\section*{Office hours: from computed $C_v$ to $C_p$ for a model of tungsten at 2000 K}

\noindent\textbf{Lecturer.} We want $C_p$ of solid tungsten at 2000 K, per mole of W atoms, from a computed $C_v$. The conventions are
\begin{equation}
a=\frac{1}{V}\left(\frac{\partial V}{\partial T}\right)_p ,\qquad
B=-V\left(\frac{\partial p}{\partial V}\right)_T .
\label{eq:def}
\end{equation}
Both are intensive: doubling the piece of metal changes neither.

\medskip
\noindent\textbf{Student.} For $a$ I take three times the linear expansivity, because the crystal is cubic and $V$ goes as length cubed. The compiled value at 293 K is 4.5 ppm/K (Kaye and Laby Online), so $a=13.5$ ppm/K. An equal strain $\epsilon$ along all three axes gives a stress $(C_{11}+2C_{12})\epsilon$ and a relative volume change $3\epsilon$, hence
\begin{equation}
B=\frac{C_{11}+2C_{12}}{3}=310\ \mathrm{GPa},
\end{equation}
with the compiled room-temperature values $C_{11}=522.39$ GPa and $C_{12}=204.37$ GPa (Blaschke).

\medskip
\noindent\textbf{Lecturer.} Then state the model. It holds $a$ and $B$ at these values up to 2000 K, treats the elastic constants as isothermal, and has an assumed volume of 16 \AA$^3$ per atom at 2000 K. Its $C_v$ is the Debye heat capacity with the compiled $\theta=400$ K (Wikipedia). The results are the model's.

\subsection*{Wrong attempt: the answer reached here is wrong}

\noindent\textbf{Student.} My calculation uses the cubic bcc cell. It holds two atoms, one at the centre and eight corners shared among eight cells, so my formula unit is $\mathrm{W_2}$. Per mole of these formula units,
\begin{equation}
C_v^{\mathrm{fu}}=6R\cdot\frac{3}{y^3}\int_0^{y}\frac{x^4\,dx}{4\sinh^2(x/2)}
=49.79\ \mathrm{J\,mol^{-1}\,K^{-1}},\qquad y=\frac{\theta}{T}.
\label{eq:cv}
\end{equation}
The volume per atom, times Avogadro's number, is $V^{\mathrm{at}}=9.64\ \mathrm{cm^3\,mol^{-1}}$. I add the dilation term:
\begin{equation}
C_p^{\mathrm{fu}}=C_v^{\mathrm{fu}}+a^2V^{\mathrm{at}}BT
=50.88\ \mathrm{J\,mol^{-1}\,K^{-1}}
\qquad\mathrm{(wrong)}.
\label{eq:wrong}
\end{equation}
Half of that is my answer per mole of W: 25.44 J mol$^{-1}$ K$^{-1}$.

\subsection*{The symptom}

\noindent\textbf{Lecturer.} Repeat the recipe with the primitive cell, which holds one atom.

\medskip
\noindent\textbf{Student.} Then $C_v$ is 24.89 and the dilation term is 1.09, so $C_p$ comes out as 25.98 J mol$^{-1}$ K$^{-1}$. But I changed the cell. Couldn't the difference come from the computed $C_v$?

\medskip
\noindent\textbf{Lecturer.} No. Half of (\ref{eq:cv}) is the same $C_v$ per mole of W that you just used. The crystal, temperature and $C_v$ per atom are unchanged, yet $C_p$ per atom has moved. A cell is a way of counting atoms, so it cannot do that. For a cell of $n$ atoms your recipe gives
\begin{equation}
\frac{nC_v^{\mathrm{at}}+a^2V^{\mathrm{at}}BT}{n}
=C_v^{\mathrm{at}}+\frac{a^2V^{\mathrm{at}}BT}{n}.
\label{eq:symptom}
\end{equation}
As $n$ grows, the dilation correction tends to zero, although the metal expands as before.

\medskip
\noindent\textbf{Student.} I checked the units, though. Every term in (\ref{eq:wrong}) is in J mol$^{-1}$ K$^{-1}$.

\medskip
\noindent\textbf{Lecturer.} The symbol ``mol'' does not say what is counted. In $C_v^{\mathrm{fu}}$ it counts pairs of atoms, and in $V^{\mathrm{at}}$ it counts atoms. The faulty line is therefore (\ref{eq:wrong}): it adds the dilation term of one mole of atoms to the heat capacity of two. The final halving is right for $C_v^{\mathrm{fu}}$, but it also halves a term that was already per mole of atoms.

\subsection*{The mended derivation}

\noindent\textbf{Student.} Where does thermodynamics demand that the volume match? The formula shows a bare $V$.

\medskip
\noindent\textbf{Lecturer.} Start from the entropy $S(T,V)$ of one definite piece of solid in equilibrium under uniform pressure. Differentiating along an isobar and multiplying by $T$ gives
\begin{equation}
C_p=C_v+T\left(\frac{\partial S}{\partial V}\right)_T
\left(\frac{\partial V}{\partial T}\right)_p .
\label{eq:start}
\end{equation}
The Helmholtz energy of that piece obeys $dF=-S\,dT-p\,dV$. Its mixed second derivatives are equal, so
\begin{equation}
\left(\frac{\partial S}{\partial V}\right)_T
=\left(\frac{\partial p}{\partial T}\right)_V
=-\left(\frac{\partial p}{\partial V}\right)_T
\left(\frac{\partial V}{\partial T}\right)_p
=\frac{B}{V}\,aV=aB .
\label{eq:maxwell}
\end{equation}
Here $S$ and $V$ belong to the same $F$, hence to the same piece. With $(\partial V/\partial T)_p=aV$, equation (\ref{eq:start}) becomes
\begin{equation}
C_p-C_v=a^2VBT ,
\label{eq:result}
\end{equation}
where $C_p$, $C_v$ and $V$ all refer to one amount of substance.

\medskip
\noindent\textbf{Student.} So for my $\mathrm{W_2}$ I need $V^{\mathrm{fu}}$, which is twice $V^{\mathrm{at}}$:
\begin{equation}
C_p^{\mathrm{fu}}=C_v^{\mathrm{fu}}+a^2V^{\mathrm{fu}}BT
=51.97\ \mathrm{J\,mol^{-1}\,K^{-1}} .
\label{eq:mended}
\end{equation}
Halving now acts on two terms that both count pairs:
\begin{equation}
C_p^{\mathrm{at}}=C_v^{\mathrm{at}}+a^2V^{\mathrm{at}}BT
=25.98\ \mathrm{J\,mol^{-1}\,K^{-1}} .
\label{eq:final}
\end{equation}
That agrees with the primitive cell. Still, the formula unit of tungsten is normally written W. With that choice, my slip would have done nothing.

\medskip
\noindent\textbf{Lecturer.} Correct: at $n=1$ the two counts coincide, and (\ref{eq:symptom}) gives the right value. Your slip acts because you declared $\mathrm{W_2}$ as the formula unit and kept the volume of one W.

\medskip
\noindent\textbf{Student.} Then I'll avoid volumes altogether and use the Grueneisen parameter $g$:
\begin{equation}
C_p=C_v(1+agT),\qquad g=\frac{aVB}{C_v}.
\label{eq:g}
\end{equation}

\medskip
\noindent\textbf{Lecturer.} That is (\ref{eq:result}) with $C_v$ factored out. In a matched pair, $V$ and $C_v$ both scale with the amount, so $g$ does not depend on it. The model gives $g=1.62$. If you compute $g$ from $V^{\mathrm{at}}$ and $C_v^{\mathrm{fu}}$, you get 0.811, half as much, and (\ref{eq:g}) returns your wrong $C_p$. The form protects you if $g$ itself comes from a matched pair; $C_v$ may then refer to any amount, and $C_p$ refers to the same one.

\subsection*{The size of the error}

\noindent\textbf{Student.} How much did it cost me at 2000 K?

\medskip
\noindent\textbf{Lecturer.} Subtract (\ref{eq:final}) from your answer per mole of W:
\begin{equation}
\Delta C_p=-\frac{1}{2}\,a^2V^{\mathrm{at}}BT
=-0.545\ \mathrm{J\,mol^{-1}\,K^{-1}} .
\label{eq:error}
\end{equation}

\medskip
\noindent\textbf{Student.} That is 2.1\% of $C_p$. It looks small.

\medskip
\noindent\textbf{Lecturer.} Measure it against the correction you set out to make. The full dilation term is 1.09 J mol$^{-1}$ K$^{-1}$, and your line supplied half of it. The error is half of the correction, whatever values $a$, $B$, $V^{\mathrm{at}}$ and $T$ take, because it comes from counting two atoms in one term and one in the other.

Your wrong $C_p$ runs midway between $C_v$ and the correct $C_p$ at every temperature in the plot, and the gaps widen as $T$ rises. All three curves are per mole of W, with $a$ and $B$ held at the model's values and $V^{\mathrm{at}}$ kept at its assumed value for 2000 K.

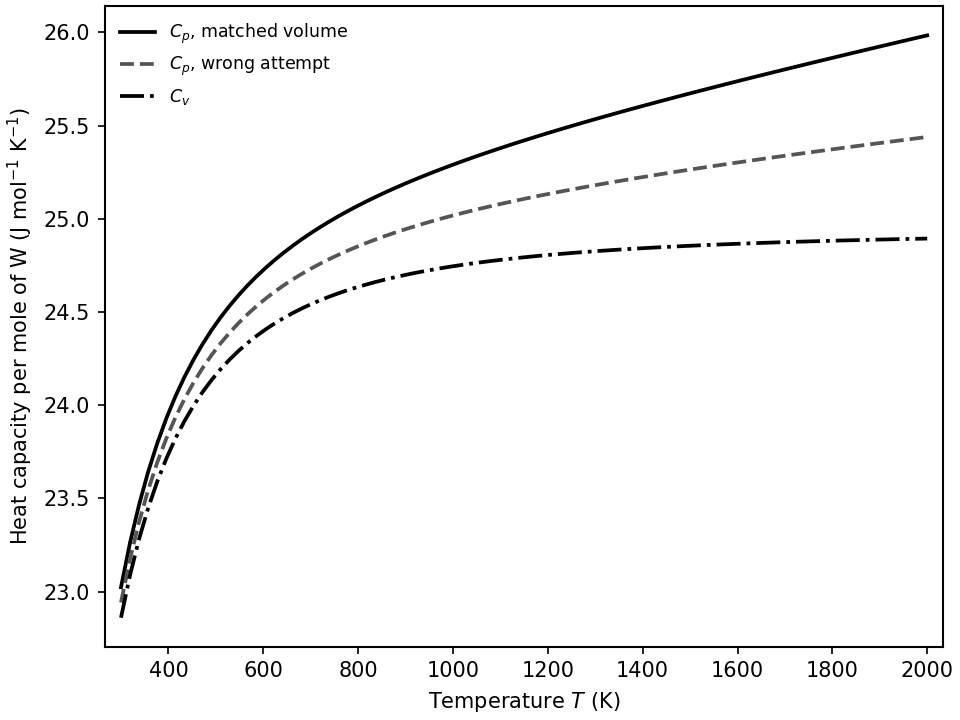

